# Foldy–Wouthuysen: the iterative and the Eriksen Hamiltonians disagree at order $1/m^3$. Which one is right?

**Question.** I block-diagonalise $H=\beta m+E+O$, where $E$ commutes with $\beta$ and $O$ anticommutes with it. The step-by-step Foldy–Wouthuysen procedure gives me the term $-\beta[O,E]^2/8m^3$. Eriksen's one-step transformation gives $+\beta\{O,[[O,E],E]\}/16m^3$ in its place. For an electron in a harmonic potential the first is a nonzero operator and the second vanishes. How can both Hamiltonians have the same energies, and what connects them?

---

**Answer.** Both are right. They are related by a unitary operator that commutes with $\beta$,

$$H_{\rm E}=e^{K}H_{\rm I}\,e^{-K},\qquad K=\frac{\beta[O^2,E]}{16m^3}-\frac{[O,[[O,E],E]]}{32m^4}+O(m^{-5}),$$

where I stands for iterative and E for Eriksen. In a harmonic potential the same $K$ that removes the mismatch at $m^{-3}$ also changes the $m^{-4}$ terms. The two changes contribute equally to the energy, with opposite signs, so a cut between them creates an apparent disagreement.

## Premises and conventions

- $\hbar=c=1$ until the oscillator section. $H$ is time-independent, and $E$, $O$ and $\beta$ are Hermitian with $\beta^2=1$.
- "Even" means commuting with $\beta$, "odd" means anticommuting with it.
- All operators are formal power series in $1/m$, with $E$ and $O$ of order $m^0$. Equality means equality of every coefficient.
- A transformation acts as $H\to UHU^\dagger$, $\psi\to U\psi$, with $U=e^{A}$ and $A^\dagger=-A$. I write $\mathrm{ad}_A B=[A,B]$, so that $e^ABe^{-A}=e^{\mathrm{ad}_A}B$.
- Abbreviations: $X=[O,E]$ and $Y=[X,E]$. Both are odd; $X$ is anti-Hermitian and $Y$ is Hermitian.

Moving $\beta$ through odd operators gives the relations used throughout:

$$[\beta O,\beta]=-2O,\quad [\beta O,O^{3}]=2\beta O^4,\quad [\beta O,O]=2\beta O^2,\quad [\beta O,\beta O^2]=-2O^3,\quad [\beta O,\beta X]=-[O,X].$$

## 1. The iterative scheme

**First step.** Take $A=\beta O/2m$. Then

$$\mathrm{ad}_A(\beta m)=-O,\quad \mathrm{ad}_AO=\frac{\beta O^2}{m},\quad \mathrm{ad}_A^2O=-\frac{O^3}{m^2},\quad \mathrm{ad}_A^3O=-\frac{\beta O^4}{m^3},$$

$$\mathrm{ad}_AE=\frac{\beta X}{2m},\qquad \mathrm{ad}_A^2E=-\frac{[O,X]}{4m^2}.$$

Insert these into $H'=\sum_n \mathrm{ad}_A^nH/n!$. Because $\mathrm{ad}_A^{n+1}(\beta m)=-\mathrm{ad}_A^nO$, the term $\mathrm{ad}_A^nO$ appears with the weight $\frac1{n!}-\frac1{(n+1)!}$. This weight is $0,\frac12,\frac13,\frac18$ for $n=0,1,2,3$. Hence the even part is

$$\beta m+E+\frac{\beta O^2}{2m}-\frac{[O,X]}{8m^2}-\frac{\beta O^4}{8m^3}+O(m^{-4}),$$

and the odd part is

$$O'=\frac{\beta X}{2m}-\frac{O^3}{3m^2}+O(m^{-3}).$$

No term with $E$ occurs in the even part at $m^{-3}$, because $\mathrm{ad}_A^3E$ is odd.

**Second step.** Take $A'=\beta O'/2m$. The same algebra, with $O'$ in place of $O$, adds $\beta O'^2/2m$ to the even part. Its further contributions contain at least two factors $O'$ and an explicit $m^{-2}$, so they are of order $m^{-4}$. Since $\beta X\beta X=-X^2$,

$$\frac{\beta O'^2}{2m}=\frac{\beta}{2m}\,\frac{\beta X\beta X}{4m^2}+O(m^{-4})=-\frac{\beta X^2}{8m^3}+O(m^{-4}).$$

The odd part that remains is

$$O''=\frac{\beta[O',E]}{2m}+O(m^{-3})=\frac{Y}{4m^2}+O(m^{-3}).$$

**Later steps.** Each step raises the order of the odd part by at least one power of $1/m$: its commutator with the $m^0$ part $E$ carries $1/2m$, and its cubic term carries $1/m^2$. The third step uses $A''=\beta O''/2m$ and changes the even part by $\beta O''^2/2m=O(m^{-5})$. The limit of the procedure is therefore

$$H_{\rm I}=\beta\Big(m+\frac{O^2}{2m}-\frac{O^4}{8m^3}\Big)+E-\frac{[O,[O,E]]}{8m^2}-\frac{\beta[O,E]^2}{8m^3}+O(m^{-4}).\tag{1}$$

The total transformation is $U_{\rm I}=\cdots e^{A''}e^{A'}e^{A}$. Each exponent is odd, but their product is in general not the exponential of an odd operator. That is the origin of the difference.

## 2. The Eriksen scheme

Eriksen's transformation block-diagonalises $H$ and satisfies $\beta U_{\rm E}\beta=U_{\rm E}^\dagger$. Write $U_{\rm E}=e^{G}$ with $G=O(m^{-1})$. The condition reads $e^{\beta G\beta}=e^{-G}$. The logarithm of a series beginning with 1 is unique, so $\beta G\beta=-G$: **the exponent is odd**.

This agrees with the closed form. Let $\lambda=H/\sqrt{H^2}$. The transformed operator $s=U_{\rm E}\lambda U_{\rm E}^\dagger$ is a function of the even $H_{\rm E}$, hence even, with $s^2=1$ and $s=\beta+O(1/m)$. Thus $\beta s=1+\eta$ with $\eta=O(1/m)$ and $\eta(2+\eta)=0$. Since $2+\eta$ is invertible as a series, $\eta=0$ and $s=\beta$. Therefore $\lambda=U_{\rm E}^\dagger\beta U_{\rm E}=\beta U_{\rm E}^2$, so $U_{\rm E}^2=\beta\lambda$, and the root that begins with 1 is

$$U_{\rm E}=(1+\beta\lambda)\,(2+\beta\lambda+\lambda\beta)^{-1/2}.$$

Its square is $\beta\lambda$ because $(1+u)^2=u(2+u+u^{-1})$ for $u=\beta\lambda$, $u^{-1}=\lambda\beta$.

**Finding $G$.** Put $G=G_1/m+G_2/m^2+G_3/m^3+\dots$. For odd $G$, $[G,\beta m]=-2m\beta G$. The odd part of $e^{\mathrm{ad}_G}H$ must vanish at each order, which gives

$$G_{n+1}=\tfrac12\beta R_n,$$

where $R_n$ is the coefficient of $m^{-n}$ in the odd part built from the lower $G$'s. This determines $G$ uniquely. The first three are

- $R_0=O$, so $G_1=\tfrac12\beta O$.
- $R_1=[G_1,E]=\tfrac12\beta X$, so $G_2=\tfrac14X$.
- $R_2=[G_2,E]+\tfrac12\mathrm{ad}_{G_1}^2O+\tfrac16\mathrm{ad}_{G_1}^3\beta=\tfrac14Y-\tfrac13O^3$, so $G_3=\tfrac18\beta Y-\tfrac16\beta O^3$.

**The even part.** Let $D=\beta m+E$ and $x=\mathrm{ad}_G$. Since $G$ is odd, even powers of $x$ preserve parity and odd powers change it:

$$\text{odd: }\ \sinh(x)D+\cosh(x)O=0,\qquad \text{even: }\ H_{\rm E}=\cosh(x)D+\sinh(x)O.$$

With $\cosh x-1=\tanh(x/2)\sinh x$, and then the odd equation,

$$H_{\rm E}=D+\big[\sinh x-\tanh(x/2)\cosh x\big]O=D+\tanh(x/2)\,O=D+\tfrac12[G,O]-\tfrac1{24}\mathrm{ad}_G^3O+\dots$$

Order by order:

- $m^{-1}$: $\tfrac12[G_1,O]=\tfrac12\beta O^2$.
- $m^{-2}$: $\tfrac12[G_2,O]=-\tfrac18[O,X]$.
- $m^{-3}$: $\tfrac12[G_3,O]=\tfrac1{16}\beta\{O,Y\}-\tfrac16\beta O^4$, and $-\tfrac1{24}\mathrm{ad}_{G_1}^3O=+\tfrac1{24}\beta O^4$.

The result is

$$H_{\rm E}=\beta\Big(m+\frac{O^2}{2m}-\frac{O^4}{8m^3}\Big)+E-\frac{[O,[O,E]]}{8m^2}+\frac{\beta\{O,[[O,E],E]\}}{16m^3}+O(m^{-4}).\tag{2}$$

## 3. The difference is a double commutator

From $[O^2,E]=OX+XO=\{O,X\}$ it follows that

$$[[O^2,E],E]=[\{O,X\},E]=\{O,Y\}+2X^2.$$

Subtracting (1) from (2) gives

$$H_{\rm E}-H_{\rm I}=\frac{\beta\big(\{O,Y\}+2X^2\big)}{16m^3}+O(m^{-4})=\frac{\beta[[O^2,E],E]}{16m^3}+O(m^{-4}).\tag{3}$$

This is the commutator of $\beta[O^2,E]/16m^3$ with $E$, as a small unitary rotation would produce. The next section derives that rotation from the two transformations themselves.

## 4. The connecting unitary

**It is even.** Let $W=U_{\rm E}U_{\rm I}^\dagger$, so that $WH_{\rm I}=H_{\rm E}W$. Both Hamiltonians are even, so the odd part $W_o$ obeys the same equation, $W_oH_{\rm I}=H_{\rm E}W_o$. If $W_o$ were nonzero, let $w/m^n$ be its lowest term. The leading order of the equation is $w\beta=\beta w$. But $w$ is odd, so $w\beta=-\beta w$, and hence $w=0$. Thus $W$ is even, and so is $K=\ln W$.

This argument holds for any two block-diagonalising unitaries that begin with 1 as series in $1/m$.

**Its exponent.** Let $L=\ln U_{\rm I}$. I compute the even part of $L$ in two ways with the Baker–Campbell–Hausdorff formula, $\ln(e^Pe^Q)=P+Q+\tfrac12[P,Q]+\dots$

*From the factors.* All exponents $A,A',A'',\dots$ are odd, of orders $m^{-1},m^{-2},m^{-3},\dots$ An even term needs an even number of them. Terms with four factors contain at least one exponent other than $A$ and start at $m^{-5}$. This leaves

$$L_{\rm even}=\tfrac12[A',A]+\tfrac12[A'',A]+O(m^{-5}).$$

Here $A'=X/4m^2-\beta O^3/6m^3+O(m^{-4})$ and $A''=\beta Y/8m^3+O(m^{-4})$. The $O^3$ term commutes with $A$, since $\beta O^3\beta O=-O^4=\beta O\beta O^3$. The others give

$$\tfrac12\Big[\frac{X}{4m^2},\frac{\beta O}{2m}\Big]=-\frac{\beta\{O,X\}}{16m^3}=-\frac{\beta[O^2,E]}{16m^3},\qquad
\tfrac12\Big[\frac{\beta Y}{8m^3},\frac{\beta O}{2m}\Big]=\frac{[O,Y]}{32m^4}.$$

*From $U_{\rm I}=e^{-K}e^{G}$.* Every commutator in $L$ contains both $K$ and $G$. An even one contains at least two factors of the odd $G$, so it lies at least two orders above $K$. Therefore $L_{\rm even}=-K$ up to terms two orders higher than the leading term of $K$. Comparison with the first calculation gives

$$K=\frac{K_3}{m^3}+\frac{K_4}{m^4}+O(m^{-5}),\qquad K_3=\frac{\beta[O^2,E]}{16},\qquad K_4=-\frac{[O,[[O,E],E]]}{32}.\tag{4}$$

**What it does to the Hamiltonian.** In $H_{\rm E}=H_{\rm I}+[K,H_{\rm I}]+\dots$ the mass term drops out, because $K$ is even and $[K,\beta m]=0$. Terms quadratic in $K$ start at $m^{-6}$. At order $m^{-3}$ the change is $[K_3,E]$, which is (3). At order $m^{-4}$ it is

$$[K_3,\tfrac12\beta O^2]+[K_4,E]=-\frac{[O^2,[O^2,E]]}{32}-\frac{[[O,[[O,E],E]],E]}{32}.\tag{5}$$

The part linear in $E$ is the shift $-[O^2,[O^2,E]]/32m^4$. It belongs to the same rotation as (3).

## 5. The harmonically confined electron

Restore $\hbar$ and $c$. Then $m\to mc^2$ in the formulas above, with

$$O=c\,\boldsymbol\alpha\cdot\mathbf p,\qquad O^2=c^2p^2,\qquad E=V=\tfrac12m\omega^2r^2.$$

I work in the upper block, $\beta=+1$. "Energy" refers to the expanded Hamiltonian in this block, treated by perturbation theory around $h_0=p^2/2m+V$.

**The puzzling term.** Here $X=-i\hbar c\,\boldsymbol\alpha\cdot\nabla V$ commutes with $V$, so $Y=0$. Eriksen's term vanishes and so does $K_4$. The iterative scheme has instead

$$-\frac{X^2}{8(mc^2)^3}=+\frac{\hbar^2(\nabla V)^2}{8m^3c^4}.$$

**To leading order the rotation is a change of length scale.** From $[p^2,r^2]=-2i\hbar(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)$, the $m^{-3}$ term of $K$ in (4) becomes

$$K_\theta=\frac{c^2[p^2,V]}{16(mc^2)^3}=-\frac{i\theta}{2\hbar}(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)=-\theta\big(\mathbf r\cdot\nabla+\tfrac32\big),\qquad \theta=\frac{\varepsilon^2}{8},\quad \varepsilon=\frac{\hbar\omega}{mc^2}.$$

This generates dilations: $(e^{K_\theta}f)(\mathbf r)=e^{-3\theta/2}f(e^{-\theta}\mathbf r)$. Differentiating the right side with respect to $\theta$ reproduces the generator, and at $\theta=0$ it equals $f$. The count below shows that the other terms of $K$ are of order $\varepsilon^3$ or higher. Since $\psi_{\rm E}=e^K\psi_{\rm I}$, the Eriksen wave function is, to order $\varepsilon^2$, the iterative one stretched by $e^\theta$.

**Which terms count together.** Measure lengths in $\ell=\sqrt{\hbar/m\omega}$ and momenta in $\hbar/\ell$. Then $O$ is $mc^2\sqrt\varepsilon$ times a dimensionless operator, and $V$ is $mc^2\varepsilon$ times one. A term of $K$ with $a$ factors $O$ and $b$ factors $V$ scales as $\varepsilon^{a/2+b}$, where $a$ is even because $K$ is even.

Every term has $b\ge1$. For $E=0$ all iterative exponents have the form $\beta O f(O^2)$ and commute, so $U_{\rm I}$ has an odd exponent. By the uniqueness of $G$ it equals $U_{\rm E}$, and $K=0$.

The coefficient $K_n$ has $a+b=n$, so its terms scale at least as fast as $\varepsilon^{(n+1)/2}$. Thus $K_3$ gives $\varepsilon^2$, $K_4$ vanishes, and $n\ge5$ gives $\varepsilon^3$ or higher powers. To order $mc^2\varepsilon^3$ the entire difference of the Hamiltonians is $[K,h_0]$. With $[p^2,[p^2,V]]=-4\hbar^2m\omega^2p^2$ it reads

$$H_{\rm E}-H_{\rm I}=\underbrace{-\frac{\varepsilon^2}{4}V}_{\text{from }m^{-3}}+\underbrace{\frac{\varepsilon^2}{4}\frac{p^2}{2m}}_{\text{from }m^{-4}}.\tag{6}$$

The two pieces have the same power of $\varepsilon$, although they come from different powers of $1/m$.

**Energies.** In the ground state of $h_0$, $\psi_0\propto e^{-r^2/2\ell^2}$, one has $\langle r^2\rangle=\tfrac32\ell^2$ and $\langle p^2\rangle=\tfrac32\hbar^2/\ell^2$. Hence $\langle V\rangle=\langle p^2/2m\rangle=\tfrac34\hbar\omega$, and the contributions of (6) are

$$-\delta\quad\text{and}\quad+\delta,\qquad \delta=\frac{3}{16}\frac{(\hbar\omega)^3}{(mc^2)^2}.$$

They cancel, as they must for the expectation value of $[K,h_0]$ in an eigenstate of $h_0$.

The sum of the two contributions crosses zero at $b=1$, the ground state of $h_0$, and is nonzero at every other width shown. The curves are the expectation values of the two pieces of (6) and of their sum, in units of $\delta$ at fixed $\omega$, for normalised Gaussians $\psi_b\propto e^{-r^2/2b^2\ell^2}$. In these states $\langle V\rangle$ scales as $b^2$ and $\langle p^2/2m\rangle$ as $b^{-2}$, so the two Hamiltonians differ as operators although their ground-state energies agree at this order.

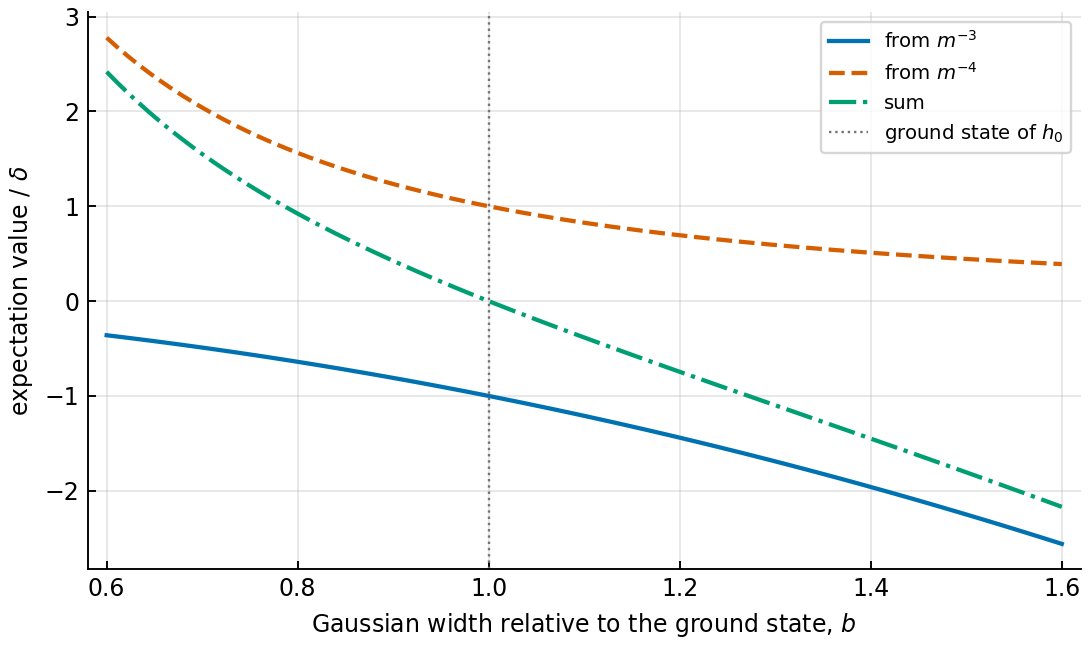

## 6. Numbers

Take a model electron with $\hbar\omega=$ 1000 eV.

| Quantity | Value |
|---|---|
| $mc^2$ | 511 keV |
| $\varepsilon=\hbar\omega/mc^2$ | 0.00196 |
| oscillator length $\ell$ | 8.73 pm |
| dilation parameter $\theta=\varepsilon^2/8$ | 4.79 × 10⁻⁷ |
| shift from the $m^{-3}$ difference, $-\delta$ | −0.718 meV |
| shift from the $m^{-4}$ difference, $+\delta$ | 0.718 meV |

If both series are cut after $m^{-3}$, their first-order ground-state energies disagree by 0.718 meV. Including the $m^{-4}$ terms removes this disagreement at order $\varepsilon^3$.

The same symbol $r^2$, however, does not represent the same observable in the two pictures. Its expectation value is larger in the Eriksen picture by the relative amount $2\theta=$ 9.57 × 10⁻⁷ to leading order. An observable represented by $Q$ in the iterative picture is represented by $e^KQe^{-K}$ in Eriksen's, and with this replacement all expectation values agree.